# Appendix A. Die shift in compression moulding: a two-mode model

A die held on a viscous tape is dragged outward when a mould closes on the molten compound above it. For a Newtonian melt and a Newtonian tape whose viscosity ratio stays constant during the stroke, the shift is set by the initial and final gaps and is independent of the closing speed. This appendix derives that statement, reproduces it with one velocity mode, and solves in closed form the two-mode model in which the melt responds to the motion of the dies. The two-mode solution bounds the error of the statement within the model.

## A.1 Geometry and premises

A granular epoxy compound, melted at 125 °C, forms a void-free disc between a flat platen and a floor of dies of thickness $d$ = 100 µm. The dies rest on a tape layer of thickness $\delta$, bonded to a fixed carrier. The radial coordinate $r$ is measured from the axis of the disc. The height $z$ is measured from the top faces of the dies, and the platen lies at $z=h(t)$, so $h$ is the gap above the dies.

The stroke runs from $h=h_0$ at $t=0$ to $h=h_f<h_0$ at $t=t_f$. The schedule $h(t)$ is any positive, continuous, piecewise smooth function. The closing speed $V=-dh/dt$ is positive when the gap narrows. Radial velocities and shifts are positive outward. A die starts at radius $r_0$ and lies at $r_d(t)$; its shift is $u=r_d(t_f)-r_0$.

The premises are the following.

1. **Melt.** The melt is incompressible and Newtonian, with a viscosity $\mu$ that is constant in space and time. It adheres to the platen and to the dies, and it covers the die in question throughout the stroke.
2. **Thin film.** The flow is axisymmetric. Inertia and gravity are omitted, the pressure $p$ is independent of $z$, and the radial velocity $v$ obeys the thin-film equation given below.
3. **Floor.** The dies are mechanically independent and narrow compared with $r$. The whole floor is treated as moving with the local die velocity $b(r,t)$, with no separate treatment of the lanes between dies.
4. **Tape.** The tape is Newtonian, with constant viscosity $\eta_a$. It is loaded in simple shear, with no pressure-driven flow of its own, and resists a die with the stress $\eta_a b/\delta$.
5. **Thin dies.** Forces on the side faces of the dies are omitted, which amounts to setting $d=0$.

Section A.6 relaxes premise 5, and Section A.8 relaxes the constancy of the viscosities in time.

With $G=-\partial p/\partial r$, the thin-film equation and its boundary conditions are

$$
\mu\,\frac{\partial^2 v}{\partial z^2}=-G,\qquad v(h)=0,\qquad v(0)=b. \tag{A1}
$$

The platen displaces a volume $\pi r^2V$ per unit time from the cylinder of radius $r$, and this volume leaves through the circumference $2\pi r$. The flux per unit circumference is therefore

$$
q=\int_0^h v\,dz=\frac{Vr}{2}. \tag{A2}
$$

The melt exerts the outward stress $\tau=\mu\,\partial v/\partial z$, taken at $z=0$, on the top face of a die. Without inertia this stress balances the resistance of the tape:

$$
\tau=\frac{\eta_a b}{\delta}=\frac{\mu b}{\ell},\qquad \ell\equiv\frac{\mu\delta}{\eta_a}. \tag{A3}
$$

The length $\ell$ is the thickness of a melt layer that would resist shear as strongly as the tape does.

## A.2 The general statement

The general statement follows from two simplifications. The stress is calculated as if the floor were at rest, and it is evaluated at the starting radius $r_0$.

With $v(0)=0$, the solution of (A1) is $v=Gz(h-z)/(2\mu)$, which carries the flux $q=Gh^3/(12\mu)$. Equation (A2) then fixes the pressure gradient and the stress:

$$
G=\frac{6\mu Vr}{h^3},\qquad \tau=\frac{Gh}{2}=\frac{3\mu Vr}{h^2}. \tag{A4}
$$

By (A3) the die moves at the speed $3\ell r_0V/h^2$. Since $V/h^2=d(1/h)/dt$, this speed is a total time derivative. Its integral over the stroke, denoted $u_1$, is

$$
u_1=\frac{3\mu r_0\delta}{\eta_a}\left(\frac1{h_f}-\frac1{h_0}\right)=\varepsilon\,r_0,\qquad
\varepsilon\equiv3\ell\left(\frac1{h_f}-\frac1{h_0}\right). \tag{A5}
$$

The schedule has dropped out. Doubling the speed doubles the stress at each gap and halves the time spent near that gap, so the time integral of the stress is unchanged.

## A.3 The smallest model

### Modes

Put $\zeta=z/h$ and expand the velocity in two fixed shapes:

$$
v=a\,6\zeta(1-\zeta)+b\,(1-\zeta). \tag{A6}
$$

The parabolic mode vanishes on both walls and has the mean velocity $a$. The linear mode vanishes on the platen and equals the die velocity $b$ on the floor. Both boundary conditions in (A1) hold for any amplitudes. The flux and the floor stress are

$$
q=h\left(a+\frac b2\right),\qquad \tau=\frac{\mu\,(6a-b)}{h}. \tag{A7}
$$

### One mode

If the melt is given the parabolic mode alone, volume conservation fixes its amplitude as $a=q/h=Vr/(2h)$. The stress is then $6\mu a/h=3\mu Vr/h^2$, the same as in (A4). One melt mode, driving one die coordinate through (A3) with the load held at $r_0$, therefore reproduces (A5) with the same coefficient.

In this one-mode model the melt is at rest on a floor that moves. Adhesion to a moving die requires the linear mode. Two amplitudes are also the fewest that can satisfy the two independent conditions (A2) and (A3) for arbitrary $\ell$.

### Two modes

Half the rate of viscous dissipation per unit floor area, in melt and tape together, is

$$
\Phi=\frac{\mu}{2}\int_0^h\left(\frac{\partial v}{\partial z}\right)^2dz+\frac{\eta_ab^2}{2\delta}
=\frac{\mu}{2}\left[\frac{12a^2}{h}+\left(\frac1h+\frac1\ell\right)b^2\right]. \tag{A8}
$$

There is no term in $ab$, because the shear rate of the parabolic mode is odd about the midplane and that of the linear mode is uniform.

The amplitudes are chosen to minimise $\Phi$ at the prescribed flux. With a Lagrange multiplier $G$, stationarity of $\Phi-Gq$ gives

$$
\frac{12\mu a}{h}=Gh,\qquad \mu\left(\frac1h+\frac1\ell\right)b=\frac{Gh}{2}. \tag{A9}
$$

These two equations are the equations of motion of Section A.1. The profile (A6) has $\mu\,\partial^2v/\partial z^2=-12\mu a/h^2$, so the first is (A1), and the multiplier is the pressure gradient. Inserting the first into (A7) gives $\tau=Gh/2-\mu b/h$, so the second is the force balance (A3).

Every solution of (A1) is a quadratic in $z$ that vanishes at $z=h$, and the two modes span all such quadratics. The expansion (A6) thus introduces no truncation error into the thin-film problem.

Eliminating $G$ from (A9) gives $6a=(1+h/\ell)\,b$. The flux condition in (A7) then yields

$$
a=\frac{q\,(h+\ell)}{h\,(h+4\ell)},\qquad
b=\frac{6\ell q}{h\,(h+4\ell)},\qquad
G=\frac{12\mu q\,(h+\ell)}{h^3\,(h+4\ell)}. \tag{A10}
$$

With $q=Vr/2$, the stress on the die is

$$
\tau=\frac{3\mu Vr}{h\,(h+4\ell)}. \tag{A11}
$$

This is the stress (A4) multiplied by $h/(h+4\ell)$: a floor that yields carries a smaller stress at the same flux.

## A.4 Closed-form trajectory

The die moves with the floor velocity at its current position, $dr_d/dt=b(r_d,t)$. Equations (A2) and (A10) give

$$
\frac{dr_d}{dt}=\frac{3\ell\,r_d}{h\,(h+4\ell)}\,V. \tag{A12}
$$

The right side is proportional to $V$, and $V\,dt=-dh$. Time can therefore be eliminated:

$$
d\ln r_d=-\frac{3\ell\,dh}{h\,(h+4\ell)}=\frac34\,d\ln\!\left(1+\frac{4\ell}{h}\right). \tag{A13}
$$

The product $r_d\,(1+4\ell/h)^{-3/4}$ is thus a constant of the motion. Equating its values at the two ends of the stroke gives the shift in the two-mode model:

$$
u=r_0\,(\Lambda-1),\qquad
\Lambda=\left(\frac{1+4\ell/h_f}{1+4\ell/h_0}\right)^{3/4}. \tag{A14}
$$

Three consequences follow for every value of $\ell$.

- **Independence of the schedule.** The position of a die is a function of the current gap. Changes of speed and pauses leave the final position unchanged, and reopening the gap to $h_0$ under the same premises returns the die to $r_0$.
- **Uniform dilation.** The factor $\Lambda$ is independent of $r_0$, so the array of dies is magnified about the axis. A die that is to end at radius $r_t$ must be placed at $r_t/\Lambda$.
- **Saturation.** Writing $\Lambda^{4/3}=(h_0/h_f)(h_f+4\ell)/(h_0+4\ell)$ shows that $\Lambda<(h_0/h_f)^{3/4}$, and that this value is approached as $\ell\to\infty$. The shift stays finite as the tape softens, whereas (A5) grows in proportion to $\ell$.

The last inequality gives a test of the premise that the die stays covered. A melt disc of initial radius $R_0$ and fixed volume has the radius $R=R_0(h_0/h)^{1/2}$. For $h_f\le h\le h_0$ it follows that

$$
\frac{r_d}{R}\le\frac{r_0}{R_0}\left(\frac{h_0}{h_f}\right)^{1/4}. \tag{A15}
$$

If the right side is below one, the die remains under the melt whatever the value of $\ell$.

## A.5 Comparison with the general statement

Define

$$
y=\frac{4\ell}{h_0},\qquad w=\frac{4\varepsilon}{3\,(1+y)},
$$

so that (A14) reads $\Lambda=(1+w)^{3/4}$. For $w\ge0$ the second derivative of this function with respect to $w$ lies between $-3/16$ and zero. Taylor's theorem with the Lagrange remainder gives

$$
\frac34w-\frac3{32}w^2\le\Lambda-1\le\frac34w.
$$

Division by $\varepsilon$ turns the middle term into $u/u_1$:

$$
\frac1{1+y}-\frac{\varepsilon}{6\,(1+y)^2}\le\frac{u}{u_1}\le\frac1{1+y}. \tag{A16}
$$

Since $1/(1+y)\ge1-y$ and $(1+y)^2\ge1$, the relative deficit of the two-mode shift obeys

$$
0<1-\frac{u}{u_1}\le B,\qquad B\equiv\frac{\varepsilon}{6}+\frac{4\ell}{h_0}. \tag{A17}
$$

Expanding (A14) in powers of $\ell$ at fixed gaps gives

$$
u=u_1\left[1-B+O(\ell^2)\right]. \tag{A18}
$$

The general statement (A5) is therefore the term of the two-mode solution that is linear in $\ell$. It is also an upper bound on that solution, and $B$ is both a bound on the deficit and its leading term.

The two terms of $B$ give two conditions for (A5). The first is $\varepsilon\ll1$, meaning that the shift is small compared with the radius. The second is $4\ell\ll h_0$, meaning that the tape resists shear much more strongly than the melt layer does.

The second condition does not follow from the first. As $h_f\to h_0$ at fixed $\ell$, the parameter $\varepsilon$ tends to zero, yet both bounds in (A16) tend to $h_0/(h_0+4\ell)$. A short stroke on a soft tape gives a small shift that (A5) overestimates by the factor $1+4\ell/h_0$.

## A.6 Pressure on the die edges

The same two modes accommodate a finite die thickness. Replace premise 5 by the premise that the dies and the melt in the lanes between them form a layer of thickness $d$ that moves as a plug with velocity $b$. Viscous drag within the lanes is omitted, so $\Phi$ is unchanged. The layer carries the additional flux $bd$, and volume conservation becomes

$$
q=\frac{Vr}{2}=ha+\left(\frac h2+d\right)b. \tag{A19}
$$

Stationarity of $\Phi-Gq$ leaves the first of equations (A9) as it is and changes the second to

$$
\mu\left(\frac1h+\frac1\ell\right)b=G\left(\frac h2+d\right). \tag{A20}
$$

This is the force balance $\eta_ab/\delta=\tau+Gd$. The new term is the net pressure force on the side faces per unit die area, since the force on a body in a uniform pressure gradient is $G$ times its volume.

Substituting $a=Gh^2/(12\mu)$ and (A20) into (A19) and solving for $b$ gives

$$
b=\frac{3\ell Vr\,(h+2d)}{h^3+\ell\left[h^2+3(h+2d)^2\right]}. \tag{A21}
$$

For $d=0$ this reduces to the velocity in (A12). It is still proportional to $Vr$, so time can again be eliminated. The shift $u_d$ of a die of thickness $d$ follows from

$$
\ln\!\left(1+\frac{u_d}{r_0}\right)=\int_{h_f}^{h_0}\frac{3\ell\,(h+2d)\,dh}{h^3+\ell\left[h^2+3(h+2d)^2\right]}, \tag{A22}
$$

which contains no reference to the schedule. To first order in $\ell$ the integrand is $3\ell\,(h^{-2}+2d\,h^{-3})$, and the shift is

$$
u_{1d}=u_1\left[1+d\left(\frac1{h_f}+\frac1{h_0}\right)\right]. \tag{A23}
$$

The edge pressure preserves the independence of speed and, to first order in $\ell$, increases the shift. Equation (A23) also makes the thin-die condition quantitative: (A5) requires $d\,(1/h_f+1/h_0)\ll1$.

## A.7 Numerical example

The gap closes from $h_0$ = 1.2 mm to $h_f$ = 0.8 mm. The melt disc has the initial radius $R_0$ = 120 mm, and the die starts at $r_0$ = 100 mm. The right side of (A15) is 0.922, so the die stays covered.

The model uses three assumed parameters: a melt viscosity $\mu$ = 100 Pa s, a tape viscosity $\eta_a$ = 20000 Pa s and a tape thickness $\delta$ = 20 µm. The temperature of 125 °C enters through the two assumed viscosities. All results below belong to this model system and not to a particular compound or tape.

These values give $\ell$ = 100 nm and $\varepsilon$ = 1.25 × 10⁻⁴. The general statement (A5) gives $u_1$ = 12.500 µm, and the two-mode solution (A14) gives $u$ = 12.496 µm.

### Three schedules

Schedules I and II close at constant speed. Schedule III decelerates to rest according to $h=h_f+(h_0-h_f)(1-t/t_f)^2$. The table lists the closing speed, the stress (A11) and the die speed at the mid-stroke gap $(h_0+h_f)/2$. The last column is obtained by integrating $d\ln r_d/dt$ from (A12) numerically over time for each schedule, with $d=0$.

| Schedule | Duration $t_f$ (s) | $V$ (mm/s) | $\tau$ (kPa) | $b$ (µm/s) | Shift (µm) |
|---|---|---|---|---|---|
| I | 40 | 0.01 | 0.300 | 0.300 | 12.496 |
| II | 4 | 0.1 | 3.00 | 3.00 | 12.496 |
| III | 10 | 0.0566 | 1.70 | 1.70 | 12.496 |

The stress and the die speed differ by a factor of ten between schedules I and II. All three shifts agree with (A14).

### Softer tapes

The next table keeps the geometry and compares the base case with three larger assumed values of $\ell$, again for $d=0$.

| $\ell$ (µm) | $u_1$, from (A5) (µm) | $u$, from (A14) (µm) | Deficit $1-u/u_1$ (%) | Bound $B$ (%) |
|---|---|---|---|---|
| 0.100 | 12.500 | 12.496 | 0.0354 | 0.0354 |
| 1 | 125.0 | 124.6 | 0.353 | 0.354 |
| 10 | 1250 | 1207 | 3.42 | 3.54 |
| 100 | 1.250 × 10⁴ | 9236 | 26.1 | 35.4 |

In each row the deficit is positive and lies below $B$, as (A17) requires. In the first two rows it agrees with $B$ to within one part in a hundred, in line with the expansion (A18).

The die shift is plotted against $\ell$ for $d=0$, $r_0$ = 100 mm and a stroke from $h_0$ = 1.2 mm to $h_f$ = 0.8 mm. The two-mode solution (A14) follows the general statement (A5) while $4\ell\ll h_0$ and bends away from it as $\ell$ approaches $h_0/4$ = 300 µm. On still softer tapes it saturates at $r_0\,[(h_0/h_f)^{3/4}-1]$ = 35.5 mm, whereas (A5) continues to grow in proportion to $\ell$.

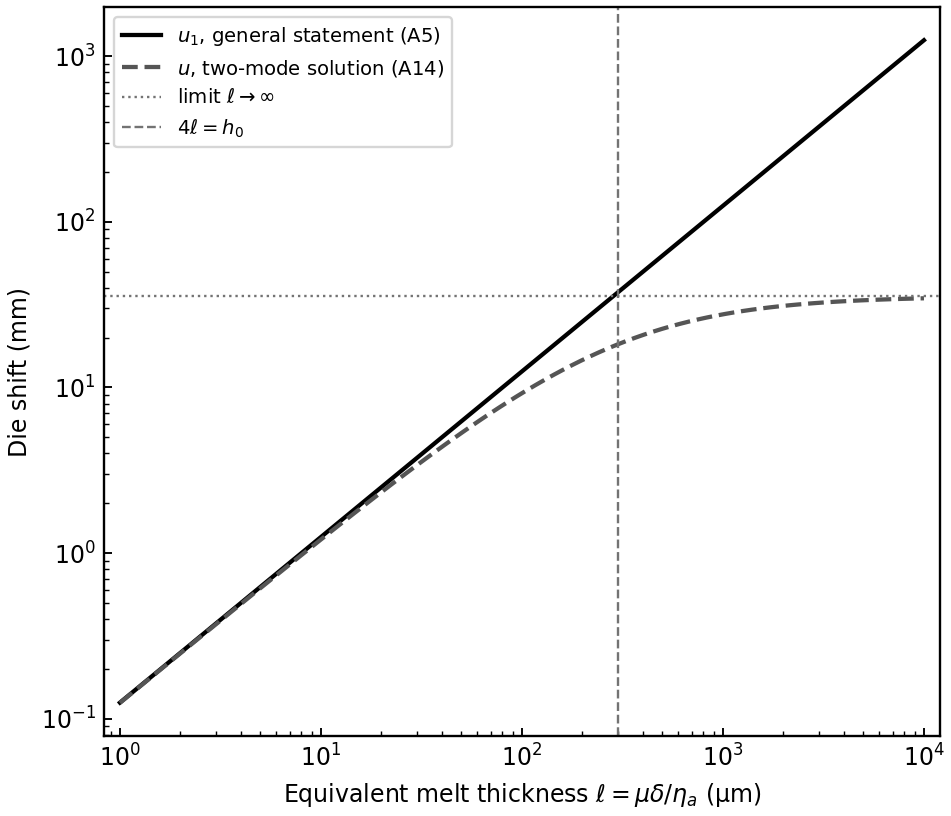

### Dies of finite thickness

For $d$ = 100 µm and the base value of $\ell$, the edge term $d\,(1/h_f+1/h_0)$ equals 0.208. Equation (A23) gives $u_{1d}$ = 15.10 µm, and numerical evaluation of (A22) gives $u_d$ = 15.10 µm.

The edge pressure thus adds 20.8 % to the thin-die result, which is more than a hundred times the deficit in the first row of the second table. For the edge term to stay below one tenth at these gaps, the dies would have to be thinner than 48 µm.

## A.8 The premise behind the independence of speed

Equations (A9) contain no time derivatives, so they hold at each instant even when the viscosities vary in time. The die velocity depends on the viscosities through $\ell$ alone. If $\mu$ and $\eta_a$ change by a common factor, $\ell$ is constant and (A14) is unchanged.

If their ratio changes, the shift to first order in $\ell$, for $d=0$, is

$$
u_1=3r_0\int_0^{t_f}\ell(t)\,\frac{V}{h^2}\,dt. \tag{A24}
$$

Take a melt that thickens linearly in time on a tape of fixed viscosity, so that $\ell=\ell_0(1+t/t_c)$. At constant closing speed $t=(h_0-h)/V$, and the integral gives

$$
u_1=3\ell_0r_0\left[\frac1{h_f}-\frac1{h_0}+\frac1{Vt_c}\left(\frac{h_0}{h_f}-1-\ln\frac{h_0}{h_f}\right)\right]. \tag{A25}
$$

The added term is positive, because $x-1>\ln x$ for $x>1$, and it is inversely proportional to the speed. With $\ell_0$ equal to the base value and an assumed $t_c$ = 60 s, the shift is 17.2 µm for schedule I and 13.0 µm for schedule II.

Within the thin-film model, the shift is therefore independent of the schedule when melt and tape are both Newtonian and the ratio of their viscosities is constant during the stroke. It takes the form (A5) when, in addition, $u_1\ll r_0$, $4\ell\ll h_0$ and $d\,(1/h_f+1/h_0)\ll1$.